# The Debye–Hückel limiting law by Güntelberg charging

## Model and conventions

An electrolyte solution at temperature $T$ contains ionic species $j$ with signed charge numbers $z_j$, number densities $n_j$ and molalities $m_j$ (amount of ions per unit mass of solvent). The total number density of ions is $n=\sum_j n_j$. We use SI units, write $e$ for the elementary charge and $\beta=1/k_BT$, and count chemical potentials per particle. The derivation rests on five premises.

**P1. Solvent.** The solvent is an inert, uniform dielectric of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$. Both $\varepsilon$ and the mass $\rho_s$ of solvent per unit volume of solution are independent of the ion concentrations. With $N_A$ the Avogadro constant, the two concentration scales are then related by

$$
n_j=N_A\rho_s m_j . \tag{1}
$$

**P2. Ions.** The electrolyte is fully dissociated into classical hard spheres of common diameter $a>0$. Each sphere carries its charge at its centre and has the permittivity of the solvent. Two centres cannot come closer than $a$, and at separations $r\ge a$ the pair energy $v_{ij}$ is given by

$$
\beta v_{ij}(r)=z_iz_j\frac{l_B}{r},\qquad l_B=\frac{e^2}{4\pi\varepsilon k_BT}. \tag{2}
$$

The Bjerrum length $l_B$ is thus the distance at which the Coulomb energy of two elementary charges equals $k_BT$. The bulk solution is macroscopic, homogeneous and neutral,

$$
\sum_j z_jn_j=0, \tag{3}
$$

and its mean electrostatic potential is chosen as the zero of potential.

**P3. Mean field.** Outside the excluded sphere of a given ion, the potential of mean force on an ion of species $j$ is $z_je\psi(r)$, where $\psi$ is the mean electrostatic potential around the given ion.

**P4. Linear response.** The Boltzmann factor of this potential of mean force is replaced by its expansion to first order in $\psi$.

**P5. Dilution.** The limit $n\to0$ is taken at fixed $T$, $\varepsilon$, $a$ and fixed ratios $n_j/n$, and the leading term in $n$ is kept.

The activity coefficient $\gamma_i$ of species $i$ is defined on the molality scale by

$$
\mu_i=\mu_i^\circ+k_BT\ln\frac{\gamma_im_i}{m^\circ}, \tag{4}
$$

where $m^\circ=1$ mol/kg. The standard potential $\mu_i^\circ$ is independent of concentration and is fixed by requiring $\gamma_i\to1$ as $n\to0$.

## The activity coefficient as a work of charging

Consider the solution in the grand canonical ensemble, in the thermodynamic limit, and insert one additional ion of species $i$ at the origin. We call it the tagged ion. For a homogeneous classical fluid in equilibrium, Widom's insertion theorem gives

$$
\mu_i=\mu_i^{*}+k_BT\ln\left(n_i\Lambda_i^3\right)-k_BT\ln\left\langle e^{-\beta\Delta U}\right\rangle . \tag{5}
$$

Here $\Lambda_i$ is the thermal wavelength, $\Delta U$ is the interaction energy of the tagged ion with all other ions, and the average runs over configurations of the solution without the tagged ion. The term $\mu_i^{*}$ is the free energy of the ion in the pure solvent, including its electrostatic self-energy, and by P1 it does not depend on concentration.

By Eq. (1), the first two terms of Eq. (5) equal $k_BT\ln(m_i/m^\circ)$ plus a constant. We identify that constant with $\mu_i^\circ$, a choice whose consistency with $\gamma_i\to1$ will follow from the result. Comparison with Eq. (4) leaves

$$
\ln\gamma_i=-\ln\left\langle e^{-\beta\Delta U}\right\rangle . \tag{6}
$$

The energy $\Delta U$ has a hard-core part and a Coulomb part. The hard core contributes a Boltzmann factor $\chi$, equal to 1 if no ion centre lies within the distance $a$ of the origin and to 0 otherwise. The Coulomb part is $z_ie\phi$, where

$$
\phi=\sum_k\frac{z_ke}{4\pi\varepsilon r_k}
$$

is the potential at the origin due to the other ions, labelled $k$, at distances $r_k$.

In the Güntelberg process the tagged ion is inserted uncharged, and its charge is then raised through the values $q=\lambda z_ie$, with $0\le\lambda\le1$. All other ions keep their full charges and their bulk densities. The reversible work needed to reach stage $\lambda$ is

$$
W(\lambda)=-k_BT\ln\left\langle\chi\,e^{-\beta\lambda z_ie\phi}\right\rangle , \tag{7}
$$

so that Eq. (6) reads $\ln\gamma_i=\beta W(1)$. Differentiating Eq. (7) gives

$$
\frac{dW}{d\lambda}=z_ie\,\frac{\left\langle\chi\,\phi\,e^{-\beta\lambda z_ie\phi}\right\rangle}{\left\langle\chi\,e^{-\beta\lambda z_ie\phi}\right\rangle}\equiv z_ie\,\phi_\lambda . \tag{8}
$$

The weight in this quotient is the Boltzmann weight of the solution in the presence of the partly charged ion. Hence $\phi_\lambda$ is the mean potential that the other ions produce at the origin once they have come to equilibrium with the charge $\lambda z_ie$. Their mean charge distribution is called the ionic atmosphere. Integration of Eq. (8) from $\lambda=0$ to $\lambda=1$ gives the charging formula

$$
\ln\gamma_i=\beta W(0)+\beta z_ie\int_0^1\phi_\lambda\,d\lambda , \tag{9}
$$

which rests on P1 and P2.

The first term can be bounded without knowing the structure of the solution. By Eq. (7), $\beta W(0)=-\ln\langle\chi\rangle$, and $\langle\chi\rangle$ is the probability that a sphere of volume $v=4\pi a^3/3$ holds no ion centre. The probability that it holds at least one centre cannot exceed the mean number of centres in it, which is $nv$. Therefore $1-nv\le\langle\chi\rangle\le1$, and for $nv<1$

$$
0\le\beta W(0)\le-\ln(1-nv). \tag{10}
$$

The work of inserting the uncharged sphere is thus at most of first order in $n$.

## The potential of the ionic atmosphere

The mean potential $\psi(r)$ around the tagged ion is spherically symmetric. Poisson's equation is linear, so it holds between the mean potential and the mean charge density $\rho_q$ of the atmosphere. For $r>0$ it reads

$$
\frac1r\frac{d^2(r\psi)}{dr^2}=-\frac{\rho_q(r)}{\varepsilon}. \tag{11}
$$

For $r<a$ the hard core makes $\rho_q=0$. For $r>a$, premise P3 gives the local densities $n_je^{-\beta z_je\psi}$, and P4 turns their charge density into

$$
\rho_q=e\sum_jz_jn_je^{-\beta z_je\psi}\;\longrightarrow\;e\sum_jz_jn_j-\beta e^2\psi\sum_jz_j^2n_j . \tag{12}
$$

The first sum on the right vanishes by neutrality, Eq. (3). What remains is $\rho_q=-\varepsilon\kappa^2\psi$, with

$$
\kappa^2=\frac{\beta e^2}{\varepsilon}\sum_jz_j^2n_j=4\pi l_B\sum_jz_j^2n_j . \tag{13}
$$

The positive root $\kappa$ is the inverse Debye length. Equation (11) becomes

$$
\frac{d^2(r\psi)}{dr^2}=\kappa^2\,r\psi\qquad(r>a), \tag{14}
$$

whose solutions $r\psi$ are combinations of $e^{-\kappa r}$ and $e^{\kappa r}$. The growing exponential is excluded because $\psi$ has to vanish in the bulk, which leaves

$$
\psi(r)=C\,\frac{e^{-\kappa r}}{r}\qquad(r\ge a).
$$

Inside the excluded sphere the potential is the sum of the Coulomb potential of the central charge and the potential of the atmosphere. A spherically symmetric charge distribution produces a constant potential in the cavity it surrounds. That constant is its value at the origin, $\phi_\lambda$, so

$$
\psi(r)=\frac{q}{4\pi\varepsilon r}+\phi_\lambda\qquad(0<r\le a).
$$

The surface $r=a$ carries no surface charge and has the same permittivity on both sides. Both $\psi$ and $d\psi/dr$ are therefore continuous there:

$$
C\,\frac{e^{-\kappa a}}{a}=\frac{q}{4\pi\varepsilon a}+\phi_\lambda ,\qquad C\,\frac{(1+\kappa a)\,e^{-\kappa a}}{a^2}=\frac{q}{4\pi\varepsilon a^2}.
$$

The second condition fixes $C$ and with it the outer potential,

$$
\psi(r)=\frac{q}{4\pi\varepsilon}\,\frac{e^{-\kappa(r-a)}}{(1+\kappa a)\,r}\qquad(r\ge a). \tag{15}
$$

The first condition then gives

$$
\phi_\lambda=\frac{q}{4\pi\varepsilon a}\left(\frac1{1+\kappa a}-1\right)=-\frac{\lambda z_ie}{4\pi\varepsilon}\,\frac{\kappa}{1+\kappa a}. \tag{16}
$$

The total charge of the atmosphere follows from $\rho_q=-\varepsilon\kappa^2\psi$ and Eq. (15):

$$
\int_a^\infty4\pi r^2\rho_q\,dr=-\frac{q\kappa^2}{1+\kappa a}\int_a^\infty r\,e^{-\kappa(r-a)}\,dr=-q , \tag{17}
$$

because the last integral equals $(1+\kappa a)/\kappa^2$. The tagged ion and its atmosphere together are neutral at each stage of the charging. By Eq. (16), the atmosphere produces the same potential at the origin as a thin shell of charge $-q$ and radius $a+\kappa^{-1}$.

## The charging integral and the dilute limit

The parameter $\kappa$ is built from the bulk densities and full charges of the other ions. These stay fixed in the Güntelberg process, so $\kappa$ does not depend on $\lambda$, and $\phi_\lambda$ is proportional to $\lambda$. Inserting Eq. (16) into the integral of Eq. (9) and using the definition of $l_B$, we find

$$
\beta z_ie\int_0^1\phi_\lambda\,d\lambda=-\frac{z_i^2\kappa l_B}{1+\kappa a}\int_0^1\lambda\,d\lambda=-\frac{z_i^2\kappa l_B}{2(1+\kappa a)}. \tag{18}
$$

The charging work is half the mean interaction energy $z_ie\phi_1$ of the fully charged ion with its atmosphere. The factor 1/2 arises because each increment of charge meets the atmosphere of the charge already present, and that atmosphere grows linearly from zero. The work is negative for either sign of $z_i$, since the atmosphere carries the opposite charge.

With the identity $1/(1+\kappa a)=1-\kappa a/(1+\kappa a)$, Eqs. (9) and (18) give

$$
\ln\gamma_i=-\frac{z_i^2\kappa l_B}{2}+\frac{z_i^2\kappa^2l_Ba}{2(1+\kappa a)}+\beta W(0). \tag{19}
$$

At fixed composition Eq. (13) makes $\kappa$ proportional to $n^{1/2}$. The first term of Eq. (19) is therefore of order $n^{1/2}$, the second is of order $n$, and the third is at most of order $n$ by Eq. (10). All three vanish as $n\to0$, which confirms the choice of $\mu_i^\circ$. The ratios of the second and third terms to the first also vanish, and P5 yields the single-ion limiting law

$$
\boxed{\;\ln\gamma_i=-\tfrac12\,z_i^2\,\kappa\,l_B\;} \tag{20}
$$

The diameter $a$ has dropped out. In this limit an ion enters through its own charge number, and the other ions enter through the single sum in Eq. (13).

## The mean activity coefficient

A change of the zero of potential by $\psi_0$ adds $z_ie\psi_0$ to the work of inserting ion $i$. This shift cancels in a neutral combination of ions. Let one formula unit of a salt give $\nu_+$ cations of charge number $z_+>0$ and $\nu_-$ anions of charge number $z_-<0$, with

$$
\nu_+z_++\nu_-z_-=0,\qquad\nu=\nu_++\nu_- . \tag{21}
$$

The chemical potential of the salt is $\nu_+\mu_++\nu_-\mu_-$. By Eq. (4) its nonideal part is $\nu k_BT\ln\gamma_\pm$, where the mean activity coefficient is defined by

$$
\nu\ln\gamma_\pm=\nu_+\ln\gamma_++\nu_-\ln\gamma_- . \tag{22}
$$

Substituting Eq. (20) gives

$$
\ln\gamma_\pm=-\frac{\kappa l_B}{2}\,\frac{\nu_+z_+^2+\nu_-z_-^2}{\nu}.
$$

Multiplying the neutrality condition in Eq. (21) by $z_+$ gives $\nu_+z_+^2=-\nu_-z_+z_-$, and multiplying it by $z_-$ gives $\nu_-z_-^2=-\nu_+z_+z_-$. The sum of these two relations is

$$
\nu_+z_+^2+\nu_-z_-^2=-\nu\,z_+z_-=\nu\,|z_+z_-| ,
$$

so the stoichiometric coefficients cancel:

$$
\ln\gamma_\pm=-\tfrac12\,|z_+z_-|\,\kappa\,l_B . \tag{23}
$$

To express $\kappa$ through molalities, define the ionic strength

$$
I=\tfrac12\sum_jz_j^2m_j , \tag{24}
$$

where the sum covers all ions in the solution, including those of any other salt present. Equations (1) and (13) give $\kappa^2=8\pi l_BN_A\rho_sI$, that is,

$$
\kappa=B\sqrt I,\qquad B=\left(8\pi l_BN_A\rho_s\right)^{1/2}. \tag{25}
$$

Inserting this into Eq. (23) and dividing by $\ln10$, we obtain the **Debye–Hückel limiting law**

$$
\boxed{\;\log_{10}\gamma_\pm=-A\,|z_+z_-|\,\sqrt I\;} \tag{26}
$$

with the coefficient

$$
A=\frac{l_BB}{2\ln10}=\frac{\left(2\pi N_A\rho_s\right)^{1/2}}{\ln10}\left(\frac{e^2}{4\pi\varepsilon_0\varepsilon_rk_BT}\right)^{3/2}. \tag{27}
$$

With $I$ in mol/kg, $A$ has the unit $(\mathrm{kg/mol})^{1/2}$. It contains no property of the solute and varies with solvent and temperature as $\rho_s^{1/2}(\varepsilon_rT)^{-3/2}$. Salts of the same charge type thus share one limiting slope of $\log_{10}\gamma_\pm$ against $\sqrt I$ in a given solvent at a given temperature.

## Consistency and range of validity

### Existence of a free energy

Equation (20) was obtained for one species at a time, whereas the chemical potentials of all species have to be derivatives of one free energy. From Eq. (13), $\partial\kappa/\partial n_j=2\pi l_Bz_j^2/\kappa$, and hence

$$
\frac{\partial\ln\gamma_i}{\partial n_j}=-\frac{\pi l_B^2z_i^2z_j^2}{\kappa}.
$$

This expression is symmetric in $i$ and $j$, which is the required integrability condition. The excess Helmholtz energy per unit volume that vanishes at $n=0$ is given by

$$
\beta f_{\mathrm{ex}}=-\frac{\kappa^3}{12\pi}, \tag{28}
$$

since its derivative with respect to $n_i$ is $-(\kappa^2/4\pi)(2\pi l_Bz_i^2/\kappa)=-z_i^2\kappa l_B/2$, in agreement with Eq. (20).

### The small parameter of the linearisation

The quantity expanded in P4 is $u_j=\beta z_je\psi$. Let $z_m$ be the largest of the $|z_j|$. For $r\ge a$ and $0\le\lambda\le1$, Eq. (15) gives

$$
|u_j(r)|=\lambda|z_iz_j|\,\frac{l_B}{r}\,\frac{e^{-\kappa(r-a)}}{1+\kappa a}<\frac{z_m^2l_B}{r}. \tag{29}
$$

For a chosen $\delta>0$, we therefore have $|u_j|<\delta$ beyond the radius $R=\max(a,\,z_m^2l_B/\delta)$. By Coulomb's law, the part of the atmosphere beyond $R$ produces at the origin the potential

$$
\int_R^\infty\frac{\rho_q}{4\pi\varepsilon r}\,4\pi r^2\,dr=-\kappa^2\int_R^\infty r\psi\,dr=\phi_\lambda\,e^{-\kappa(R-a)}. \tag{30}
$$

For $R=a$ this reproduces Eq. (16) without the use of the inner solution. The share of $\phi_\lambda$, and thus of the charging work, that comes from within $R$ is

$$
1-e^{-\kappa(R-a)}\le\kappa(R-a)\le\frac{z_m^2\kappa l_B}{\delta}.
$$

Choose $\delta=(z_m^2\kappa l_B)^{1/2}$. Then, in the linear solution, at least the fraction $1-\delta$ of the charging work comes from distances at which $|u_j|<\delta$, and $\delta$ tends to zero with $n$. In this sense P4 is self-consistent when $z_m^2\kappa l_B\ll1$.

Equation (26) is therefore the leading term at low concentration under P1–P4. Its use at a finite concentration presupposes $z_m^2\kappa l_B\ll1$ for the linearisation, together with $\kappa a\ll1$ and $nv\ll\kappa l_B$ for dropping the last two terms of Eq. (19).

## Numerical illustration: dilute HCl in ethanol

We model HCl in ethanol as a fully dissociated 1:1 electrolyte in a continuum with an assumed relative permittivity $\varepsilon_r$ = 24.5 and an assumed density $\rho_s$ = 800 kg/m³. Both ions have an assumed diameter $a$ = 0.5 nm. The temperature is 298.15 K and the molality is $m$ = 0.0001 mol/kg. The results below are those of this model.

Equations (2), (25) and (27) give the constants of the solvent:

- Bjerrum length: $l_B$ = 2.29 nm;
- screening coefficient: $B$ = 5.26 $\mathrm{nm^{-1}\,(kg/mol)^{1/2}}$;
- limiting slope: $A$ = 2.61 $(\mathrm{kg/mol})^{1/2}$.

For $z_+=1$ and $z_-=-1$, with both ions at molality $m$, Eq. (24) gives $I=m$. By Eq. (1) each species has the number density 4.82 × 10²² m⁻³, and by Eq. (25) the Debye length is $\kappa^{-1}$ = 19.0 nm. The limiting law, Eq. (26), then gives $\log_{10}\gamma_\pm$ = −0.0261, or $\ln\gamma_\pm$ = −0.0602.

The three parameters that the limiting law presupposes to be small are $\kappa l_B$ = 0.120, $\kappa a$ = 0.0263 and $nv$ = 5.05 × 10⁻⁵. At contact, Eq. (29) gives $|u_j|$ = 4.46 for the fully charged ion, so P4 is imposed there on a quantity larger than one. Beyond $r=l_B$ the same equation gives $|u_j|<1$, and by Eq. (30) this outer region supplies 91.0 percent of the charging work.

Of the terms dropped from Eq. (19), the second would add 0.00154 to $\ln\gamma_\pm$, which is 2.6 percent of the magnitude of the leading term. The third would add at most 5.05 × 10⁻⁵, by Eq. (10).

The straight line of the limiting law, in a plot of $\ln\gamma_\pm$ against $\sqrt{I/m^\circ}$, is the tangent at infinite dilution to the curve that also keeps the second term of Eq. (19). Both are drawn for the model solution at 298.15 K, with $\varepsilon_r$ = 24.5, $\rho_s$ = 800 kg/m³ and $a$ = 0.5 nm, and both omit $\beta W(0)$. The finite ion size raises $\ln\gamma_\pm$ above the line by an amount that is 0.00154 at the marked molality of 0.0001 mol/kg and grows nearly in proportion to $I$.

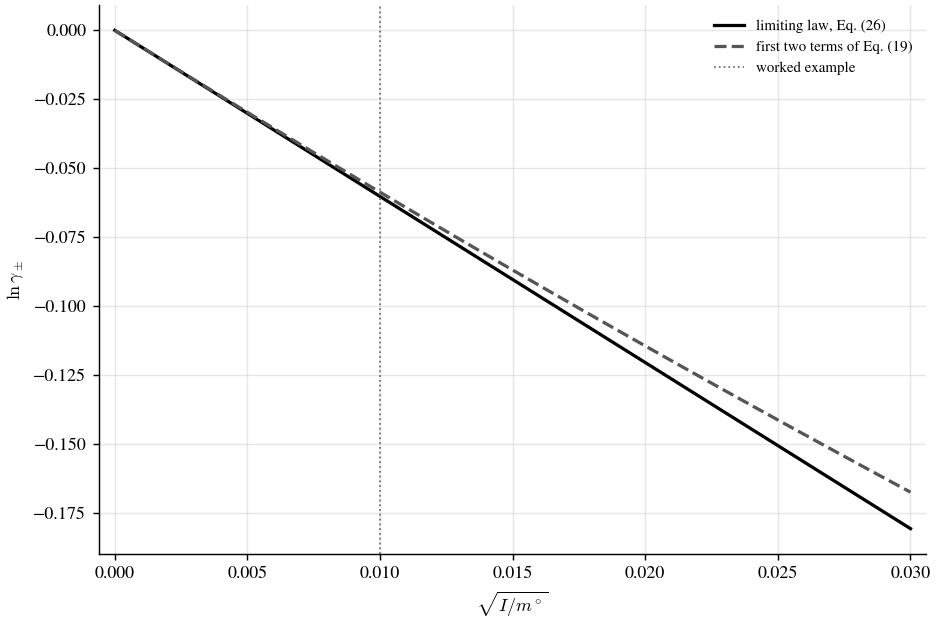

The limiting law thus gives the model solution a mean activity coefficient $\gamma_\pm$ = 0.942. The ionic atmospheres lower the molar chemical potential of HCl below its ideal value at the same molality by $-2N_Ak_BT\ln\gamma_\pm$ = 298 J/mol.